## Problem

Hydrogen ions of energy 30 keV, one proton each, enter a silicon wafer at normal incidence through 25 nm of surface oxide. The oxide side is then bonded to a bare handle wafer, and the implanted wafer splits along a plane inside its silicon. The oxide becomes the buried oxide and the silicon between oxide and crack becomes the transferred layer.

Show by two methods that the transferred silicon thickness is

$$t = R_{p,\mathrm{Si}}\left(1-\frac{t_{ox}}{R_{p,\mathrm{ox}}}\right),$$

find the effect of an oxide thickness error, and evaluate both for a model stopping law.

**Conventions.** Depth $z$ runs inward from the oxide surface, and $t$ is measured from the oxide/silicon interface to the crack. The stopping power $S_m(E)>0$ is the mean energy loss per unit path in material $m$. The projected range $R_{p,m}$ is the mean stopping depth, along the surface normal, of the ions retained in a thick target made of $m$ alone, at the full implantation energy $E_0$. The oxide is thinner than $R_{p,\mathrm{ox}}$. The constant stopping ratio is

$$k=\frac{S_{ox}(E)}{S_{Si}(E)},\qquad 0<E\le E_0 .$$

## Route 1: energy balance along a straight path

Let every ion move straight ahead and lose energy continuously:

$$\frac{dE}{dz}=-S_m(E).$$

**Step 1: ranges.** An ion of energy $E$ comes to rest after the distance

$$R_m(E)=\int_0^{E}\frac{dE'}{S_m(E')},$$

which is taken to be finite. All ions stop at the same depth, so $R_{p,m}=R_m(E_0)$. Inserting $S_{ox}=kS_{Si}$ gives

$$R_{p,\mathrm{ox}}=\frac{R_{p,\mathrm{Si}}}{k},\qquad k=\frac{R_{p,\mathrm{Si}}}{R_{p,\mathrm{ox}}}.$$

**Step 2: energy at the interface.** The ion leaves the oxide with an energy $E_1$ fixed by

$$t_{ox}=\int_{E_1}^{E_0}\frac{dE}{S_{ox}(E)}=\frac{1}{k}\left[R_{Si}(E_0)-R_{Si}(E_1)\right].$$

Since $R_{Si}$ increases with energy and $t_{ox}<R_{p,\mathrm{ox}}$, there is one solution with $0<E_1<E_0$.

**Step 3: remaining path.** The crack lies where the ions stop, so $t=R_{Si}(E_1)$. Step 2 then yields

$$t=R_{p,\mathrm{Si}}-k\,t_{ox}=R_{p,\mathrm{Si}}\left(1-\frac{t_{ox}}{R_{p,\mathrm{ox}}}\right).$$

**Where the constant ratio enters.** For any two stopping laws, differentiating the first equality of Step 2 gives $dE_1/dt_{ox}=-S_{ox}(E_1)$. With $dR_{Si}/dE=1/S_{Si}$ it follows that

$$\frac{dt}{dt_{ox}}=-\frac{S_{ox}(E_1)}{S_{Si}(E_1)}.$$

The slope is minus the stopping ratio at the interface energy. A constant ratio makes it the same for every oxide thickness, and $t$ becomes linear in $t_{ox}$.

## Route 2: rescaling the transport equation

Now let the ions scatter through any angle and lose energy in random, discrete collisions. Let $\mu$ be the cosine between the direction of flight and the inward normal. Let $K_m(E',\mu'\to E,\mu)$ be the collision probability per unit path, per unit final energy and final cosine. Its integral over all final states is the total collision rate per path, $\Sigma_m(E')$, taken to be finite. An ion that falls below a small cut-off energy $E_c$, the same in both materials, stops where it is.

The premise on the materials is

$$K_{ox}=k\,K_{Si}$$

for all energies and angles. Multiplying by the energy loss $E'-E$ and integrating over final states gives $S_{ox}=kS_{Si}$, so the constant stopping ratio is contained in this premise.

**Step 1: transport equation.** Let $\Phi(z,E,\mu)$ be the ion track length per unit volume, energy and cosine, summed over the whole implantation. For $E>E_c$, the balance of ions leaving and entering a state is

$$\mu\frac{\partial\Phi}{\partial z}=-\Sigma_m(E)\,\Phi+\int_{-1}^{1}d\mu'\int_E^{E_0}dE'\,K_m(E',\mu'\to E,\mu)\,\Phi(z,E',\mu').$$

At $z=0$ the inward part of $\Phi$ is the given beam. Deep in the target $\Phi$ vanishes, and it is continuous across the interface.

**Step 2: scaled depth.** Define

$$s(z)=\begin{cases}k z, & z<t_{ox}\\ k t_{ox}+(z-t_{ox}), & z>t_{ox}\end{cases}$$

so that $g=ds/dz$ equals $k$ in the oxide and 1 in the silicon. Every term on the right of the transport equation carries the factor $g$ relative to silicon. Dividing by $g$ leaves the equation of a pure silicon target with $s$ as depth. The conditions at the surface, at the interface and at great depth are also those of pure silicon. With a unique solution of this boundary problem,

$$\Phi_{stack}(z,E,\mu)=\Phi_{Si}(s(z),E,\mu).$$

**Step 3: stopped hydrogen.** The concentration of stopped ions is the integral of $\Phi$ times the probability per path of falling below $E_c$. That probability also carries the factor $g$. If $f(z)$ is the profile in pure silicon, the stack contains

$$n(z)=g(z)\,f(s(z)).$$

Because $g\,dz=ds$, the integral of $n$ over the stack equals that of $f$, so both targets retain the same number of ions.

**Step 4: ranges.** A target of oxide alone has the profile $k f(kz)$. Its mean depth is

$$R_{p,\mathrm{ox}}=\frac{\int_0^\infty z\,k f(kz)\,dz}{\int_0^\infty k f(kz)\,dz}=\frac{1}{k}\,\frac{\int_0^\infty s f(s)\,ds}{\int_0^\infty f(s)\,ds}=\frac{R_{p,\mathrm{Si}}}{k}.$$

**Step 5: crack.** At a distance $x$ below the interface the concentration is $f(kt_{ox}+x)$. Let $f$ have a single maximum, located at its mean $R_{p,\mathrm{Si}}$, and let the crack follow the maximum of the hydrogen concentration in the silicon. Then $kt_{ox}+t=R_{p,\mathrm{Si}}$, and

$$t=R_{p,\mathrm{Si}}-k\,t_{ox}=R_{p,\mathrm{Si}}\left(1-\frac{t_{ox}}{R_{p,\mathrm{ox}}}\right).$$

## Effect of an oxide thickness error

At fixed implantation energy, let the oxide thickness be $t_{ox}+\delta$, still between zero and $R_{p,\mathrm{ox}}$. Subtracting the two values of $t$ gives

$$\Delta t=-\frac{R_{p,\mathrm{Si}}}{R_{p,\mathrm{ox}}}\,\delta=-k\,\delta .$$

Thicker oxide leaves a thinner silicon layer. The combined thickness of oxide and silicon changes by $(1-k)\delta$.

## Numerical evaluation

Take the model stopping law

$$S_{Si}(E)=\frac{2S_M\sqrt{E/E_M}}{1+E/E_M},$$

whose maximum $S_M$ lies at $E=E_M$. The assumed parameters are $S_M$ = 130 eV/nm, $E_M$ = 60 keV and $k$ = 1.1. The results below therefore belong to this model. With $u=E_0/E_M$, the range integral of Route 1 is

$$R_{p,\mathrm{Si}}=\frac{E_M}{S_M}\int_0^{u}\frac{1+v}{2\sqrt v}\,dv=\frac{E_M}{S_M}\left(\sqrt u+\frac{u^{3/2}}{3}\right).$$

| Quantity | Value |
|---|---|
| $R_{p,\mathrm{Si}}$ | 380.7 nm |
| $R_{p,\mathrm{ox}}=R_{p,\mathrm{Si}}/k$ | 346.1 nm |
| Energy at the interface, $E_1$ | 26.7 keV |
| Transferred silicon, $t$ | 353.2 nm |
| $\Delta t$ for an oxide 1 nm too thick | -1.10 nm |

Integrating $1/S_{Si}$ from zero to the unrounded $E_1$ returns the same $t$, which checks the formula for these values.

The thickness of the transferred silicon, and that of oxide and silicon together, is plotted against the oxide thickness for $E_0$ = 30 keV, $k$ = 1.1, $S_M$ = 130 eV/nm and $E_M$ = 60 keV. The silicon thickness falls linearly with slope $-k$ and approaches zero as $t_{ox}$ nears $R_{p,\mathrm{ox}}$. The combined thickness has the much smaller slope $1-k$, so a thicker oxide mainly replaces silicon above the crack.

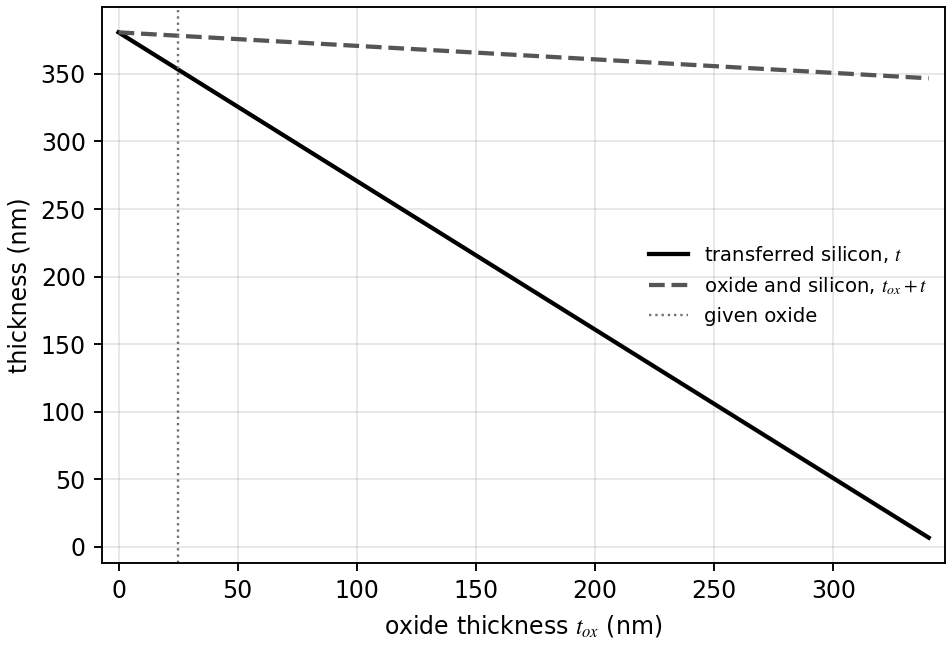

## What each route assumes

**Both routes** take a laterally uniform stack, a sharp interface, independent ions, and hydrogen that stays where it stops until the crack forms. Both need $t_{ox}<R_{p,\mathrm{ox}}$, so that the crack lies in silicon.

**Route 1** assumes

- straight paths along the surface normal;
- continuous energy loss, identical for all ions, with a finite range;
- a constant ratio of the stopping powers from $E_0$ down to rest;
- a crack at the common stopping depth.

**Route 2** assumes

- scattering that depends on the angle between the old and new directions, with no preferred crystal direction;
- collision probabilities in a constant ratio for every energy loss and every deflection, which is stronger than a constant ratio of stopping powers;
- a common cut-off energy and a unique solution of the transport problem;
- a silicon profile with a single maximum at its mean depth, and a crack at that maximum.

Route 1 thus asks less of the materials and more of the ion paths. Route 2 admits deflection, backscattering and a spread of stopping depths, and pays for this with the stronger premise on the collisions and the condition on the profile.